Dear colleague,

How do the surface concentration and junction depth of your gallium drive-in respond if you double the dose, double the donor background, double the time, or raise the temperature by 10 K, one change at a time?

Take the silicon as the half-space x ≥ 0 with a uniform, fixed donor concentration N. At t = 0 the dose Q (atoms per area) lies in a sheet of zero thickness at x = 0. I assume that the surface reflects every atom, that each atom supplies one acceptor, and that the diffusivity D is constant during a run. The solution of ∂C/∂t = D ∂²C/∂x² is then

C(x,t) = Cₛ exp(−x²/(4Dt)),  Cₛ = Q/√(πDt).

It carries no flux through x = 0, integrates to Q over the crystal, and has a mean square depth 2Dt that vanishes as t → 0. At fixed dose the surface concentration Cₛ falls as 1/√t. For Cₛ > N the junction, defined by C = N, lies at

xⱼ = 2√(DtΛ),  Λ = ln(Cₛ/N).

Our reference run has Q = 5 × 10¹⁵ cm⁻², N = 10¹⁴ cm⁻³ and lasts 50 h at 1250 °C. I assume D = 10⁻¹¹ cm²/s there, and D ∝ exp(−E/kT) with an assumed activation energy E = 3.5 eV, where k is Boltzmann's constant and T the absolute temperature. All the numbers below belong to this model. The reference run gives Cₛ = 2.10 × 10¹⁸ cm⁻³, Λ = 9.95 and xⱼ = 84.7 μm.

First the reasoning. More dose lifts the profile without widening it, so Cₛ rises in proportion while the junction deepens through the logarithm. More donors leave the profile alone and move the crossing toward the surface. A longer or hotter run widens the profile but lowers its peak, and these two effects compete at the junction. Differentiation weighs them:

d ln xⱼ = [1/2 − 1/(4Λ)] d ln(Dt) + [1/(2Λ)] d ln(Q/N).

Widening wins for Λ > 1/2, as in our run, where the two coefficients are 0.475 and 0.0502. Doubling the time should therefore deepen the junction far more than doubling the dose. Heating acts through d ln D = E dT/(kT²), which amounts to 1.75 % per kelvin. Holding these slopes fixed and exponentiating the change in ln xⱼ gives the estimates below.

Now the calculation for finite changes. Multiply Q by q, N by b and Dt by r, and mark the new values with primes:

Cₛ′/Cₛ = q/√r,
xⱼ′/xⱼ = √{r [1 + ln(q/(b√r))/Λ]}.

For the hotter run, r = exp[(E/k)(1/T − 1/T′)] = 1.19. The four responses are:

Dose doubled: Cₛ doubles; xⱼ changes by +3.42 % (estimate +3.54 %).

Background doubled: Cₛ is unchanged; xⱼ changes by −3.54 % (estimate −3.42 %).

Time doubled: Cₛ falls by 29.3 %; xⱼ changes by +38.9 % (estimate +39.0 %).

Temperature raised by 10 K: Cₛ falls by 8.3 %; xⱼ changes by +8.61 % (estimate +8.67 %).

The extra 10 K thus moves your junction further than a doubled dose does. To reach the same depth by dose alone you would need ln q = (r − 1)Λ − (r/2) ln r, a factor q = 6.0. Because time and temperature enter through the product Dt, you can instead cancel the heating by dividing the time by r: the hotter run, stopped after 42.0 h, reproduces the whole reference profile.

The gallium concentration C is plotted against depth for the reference run (50 h at 1250 °C) and for the dose doubled, the time doubled or the temperature raised by 10 K, one change at a time. Each junction lies where a profile crosses the line N; with the background doubled, the reference profile meets the line 2N a little short of its former junction at 84.7 μm. The doubled dose lifts the whole profile but barely moves the crossing, whereas the longer and the hotter run start lower at the surface and yet reach deeper.

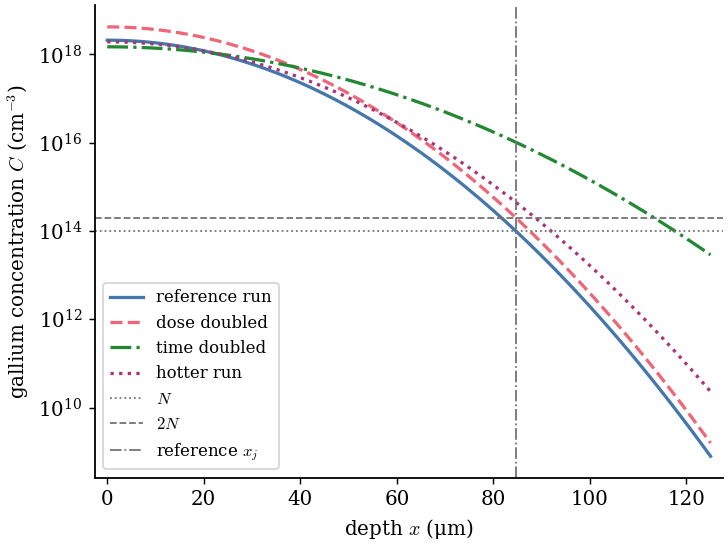

